\appendix
\section{Exciton energy beyond the Heitler--London approximation}

\subsection{Model and conventions}

Consider $N_s$ equivalent molecules on a periodic lattice, one per cell, each with one transition of energy $\Delta>0$ and real transition dipole $\mu$. The operator $B_n^\dagger$ excites molecule $n$. The excitations are taken as bosons, $[B_n,B_m^\dagger]=\delta_{nm}$, so each transition is a harmonic oscillator. Static environmental shifts are included in $\Delta$. With real couplings $J_{nm}=J_{mn}$ that depend on $\mathbf r_n-\mathbf r_m$, and $J_{nn}=0$,
\begin{equation}
H=\Delta\sum_n B_n^\dagger B_n+\frac12\sum_{nm}J_{nm}(B_n+B_n^\dagger)(B_m+B_m^\dagger).
\label{eq:site}
\end{equation}
Define $B_k=N_s^{-1/2}\sum_n e^{-i\mathbf k\cdot\mathbf r_n}B_n$ and $L(k)=\sum_m J_{nm}e^{-i\mathbf k\cdot(\mathbf r_n-\mathbf r_m)}$, which is real and even in $k$. With
\begin{equation}
X_k=B_k+B_{-k}^\dagger,\qquad D_k=B_k-B_{-k}^\dagger,
\end{equation}
the Hamiltonian becomes
\begin{equation}
H=\Delta\sum_k B_k^\dagger B_k+\frac12\sum_k L(k)X_kX_{-k}.
\label{eq:ham}
\end{equation}
The Heitler--London approximation drops the terms $BB$ and $B^\dagger B^\dagger$ and gives $E_{\mathrm{HL}}(k)=\Delta+L(k)$. Here these terms are kept, under the stability condition $\Delta+2L(k)>0$.

\subsection{A wrong derivation}

\textbf{The derivation in this subsection is wrong, and so is its final formula.}

The first term of \eqref{eq:ham} turns $X_k$ into $\Delta D_k$ and $D_k$ into $\Delta X_k$ under commutation with $H$. The interaction commutes with $X_k$, so
\begin{equation}
[X_k,H]=\Delta D_k.
\label{eq:xh}
\end{equation}
For the other equation, $D_k$ and $X_{-k}$ are treated as a canonical pair,
\begin{equation}
[D_k,X_q]=\delta_{q,-k}\qquad\text{(wrong)}.
\label{eq:bad}
\end{equation}
Each of the two factors $X$ in the interaction then contributes $\frac12L(k)X_k$, and
\begin{equation}
[D_k,H]=\{\Delta+L(k)\}X_k\qquad\text{(wrong)}.
\end{equation}
Combining this with \eqref{eq:xh} gives
\begin{equation}
E_{\mathrm{w}}(k)=\sqrt{\Delta\{\Delta+L(k)\}}\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}

\subsection{The symptom}

For weak coupling, \eqref{eq:wrong} gives
\begin{equation}
E_{\mathrm{w}}=\Delta+\tfrac12L+O(L^2).
\end{equation}
First-order perturbation theory gives a different slope. Let $|0\rangle$ be the vacuum of the $B_k$ and $|k\rangle=B_k^\dagger|0\rangle$. The terms $BB$ and $B^\dagger B^\dagger$ change the number of excitations by two, so they have no diagonal elements in these states. The remaining terms give
\begin{equation}
\langle k|H|k\rangle-\langle0|H|0\rangle=\Delta+L(k).
\label{eq:first}
\end{equation}
The terms beyond Heitler--London can therefore change the energy from second order in $L$ onwards, and the coefficient of $L$ must be 1. The value $\frac12$ shows that half of the interaction has been lost.

\subsection{The faulty line}

The faulty line is \eqref{eq:bad}. Both parts of $D_k$ contribute to the commutator:
\begin{equation}
[D_k,X_q]=[B_k,B_{-q}^\dagger]-[B_{-k}^\dagger,B_q]=2\delta_{q,-k}.
\label{eq:good}
\end{equation}
The operators $X$ and $D$ carry no factors $1/\sqrt2$, so their commutator is twice the canonical one.

\subsection{The mended derivation}

With \eqref{eq:good}, each factor $X$ in the interaction contributes $L(k)X_k$. Hence
\begin{equation}
[X_k,H]=\Delta D_k,\qquad [D_k,H]=\{\Delta+2L(k)\}X_k.
\label{eq:eom}
\end{equation}
An operator $A_k$ that lowers the energy by $E(k)$ obeys $[A_k,H]=E(k)A_k$. Inserting a combination of $X_k$ and $D_k$ gives
\begin{equation}
E(k)=\sqrt{\Delta^2+2\Delta L(k)}.
\label{eq:right}
\end{equation}
The corresponding Bogoliubov transformation is
\begin{equation}
A_k=uB_k+vB_{-k}^\dagger,\qquad
u=\frac{E+\Delta}{2\sqrt{E\Delta}},\qquad
v=\frac{E-\Delta}{2\sqrt{E\Delta}}.
\end{equation}
It satisfies $u^2-v^2=1$, so the $A_k$ are bosons. Expansion of \eqref{eq:right} yields
\begin{equation}
E=\Delta+L-\frac{L^2}{2\Delta}+O(L^3),
\end{equation}
in agreement with \eqref{eq:first}. Moreover, $E^2=(\Delta+L)^2-L^2$. Since stability implies $\Delta+L>0$, the full energy lies below $E_{\mathrm{HL}}$ for every nonzero $L$ in the stable range.

\paragraph{Classical oscillators.} Elimination of $D$ from \eqref{eq:eom} gives, for the site dipoles $p_n=\mu(B_n+B_n^\dagger)$,
\begin{equation}
\hbar^2\ddot p_n=-\Delta^2p_n-2\Delta\sum_mJ_{nm}p_m.
\end{equation}
This is the equation of classical dipole oscillators with frequency $\Delta/\hbar$, static polarisability $2\mu^2/\Delta$ and interaction energy $J_{nm}p_np_m/\mu^2$ per pair. Their normal modes have $\hbar\omega=E(k)$.

\paragraph{Lorentz--Lorenz formula.} Now take a cubic Bravais lattice of density $N$ whose molecules are isotropic point dipoles, with three degenerate transitions along the cubic axes. SI units are used and retardation is left out. Let $\mathbf k$ lie along a cubic axis and the dipoles along a perpendicular one. Reflection symmetry decouples the three polarisations. As $k\to0$, the dipole sum inside a sphere of fixed radius $R$ vanishes by cubic symmetry. Outside, with $R$ large compared with the lattice spacing, the sum becomes an integral. Averaging over the azimuth and writing $s=\cos\theta$,
\begin{equation}
L_T=\frac{N\mu^2}{2\varepsilon_0}\int_R^\infty\frac{dr}{r}\int_{-1}^{1}ds\,P_2(s)e^{ikrs}
=-\frac{N\mu^2}{\varepsilon_0}\int_{kR}^\infty\frac{j_2(x)}{x}\,dx
\;\longrightarrow\;-\frac{N\mu^2}{3\varepsilon_0}.
\end{equation}
The limit follows from $j_2(x)/x=-d[j_1(x)/x]/dx$ and $j_1(x)/x\to1/3$ as $x\to0$.

A transverse macroscopic field $F e^{-i\omega t}$ adds $-\mu\sum_nX_nF_n$ to $H$, where $X_n=B_n+B_n^\dagger$. By \eqref{eq:good}, this adds $-2\mu F_k$ to $[D_k,H]$. The driven solution gives the polarisation $P$ and the relative permittivity $\varepsilon$:
\begin{equation}
\varepsilon-1=\frac{P}{\varepsilon_0F}
=\frac{2N\mu^2\Delta/\varepsilon_0}{\Delta^2+2\Delta L_T-(\hbar\omega)^2}.
\end{equation}
For an isolated molecule the same equations give $\alpha=2\mu^2\Delta/[\Delta^2-(\hbar\omega)^2]$. Substitution of $L_T$ then yields
\begin{equation}
\frac{\varepsilon-1}{\varepsilon+2}=\frac{N\alpha}{3\varepsilon_0},
\end{equation}
which is the Lorentz--Lorenz formula.

\subsection{Size of the error in a model J-aggregate}

Take a model aggregate of the cyanine type with an assumed monomer transition energy $\Delta=2.3$~eV. Its Heitler--London shift at $k=0$ is 0.30~eV towards lower energy, so $L(0)=-0.30$~eV. The three formulas give:

\begin{center}
\begin{tabular}{lcc}
\hline
Formula & $E(0)$ (eV) & $\Delta-E(0)$ (meV)\\
\hline
Heitler--London, $\Delta+L$ & 2.000 & 300.0\\
Full, $\sqrt{\Delta^2+2\Delta L}$ & 1.977 & 322.6\\
Wrong, $\sqrt{\Delta^2+\Delta L}$ & 2.145 & 155.2\\
\hline
\end{tabular}
\end{center}

The error follows from the difference of the squared energies:
\begin{equation}
E_{\mathrm{w}}-E=\frac{-\Delta L}{E_{\mathrm{w}}+E}=167.4\ \mathrm{meV}.
\end{equation}
The full formula lowers the Heitler--London energy by 22.6~meV, of which the leading term $L^2/(2\Delta)$ supplies 19.6~meV. The slip thus produces an error larger than the correction sought, and it places the exciton above the Heitler--London energy instead of below it.

The full energy touches the Heitler--London line at $L=0$ and bends below it on either side. The three formulas are plotted against $L$ at fixed $\Delta=2.3$~eV, and the vertical line marks the model aggregate with $L(0)=-0.30$~eV. The wrong curve crosses the other two at $L=0$ with half their slope, so it lies above both for negative $L$ and below both for positive $L$.

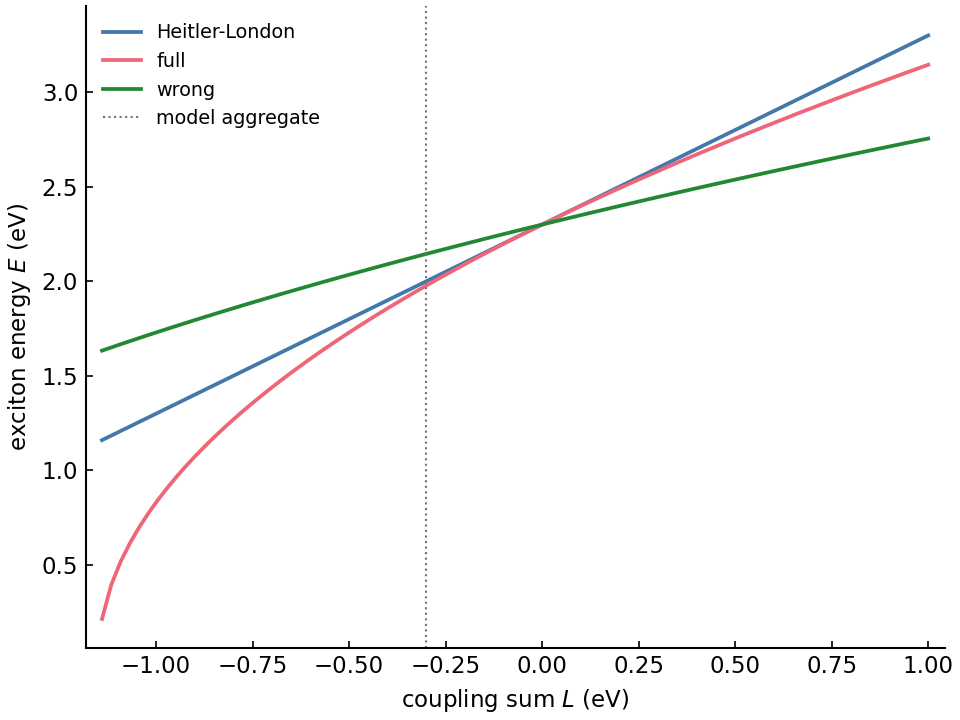

The slip also distorts a coupling inferred from a known exciton energy. At fixed $E$ and $\Delta$, the correct relation gives $L=(E^2-\Delta^2)/(2\Delta)$, whereas the wrong one gives $(E^2-\Delta^2)/\Delta$, twice the correct coupling.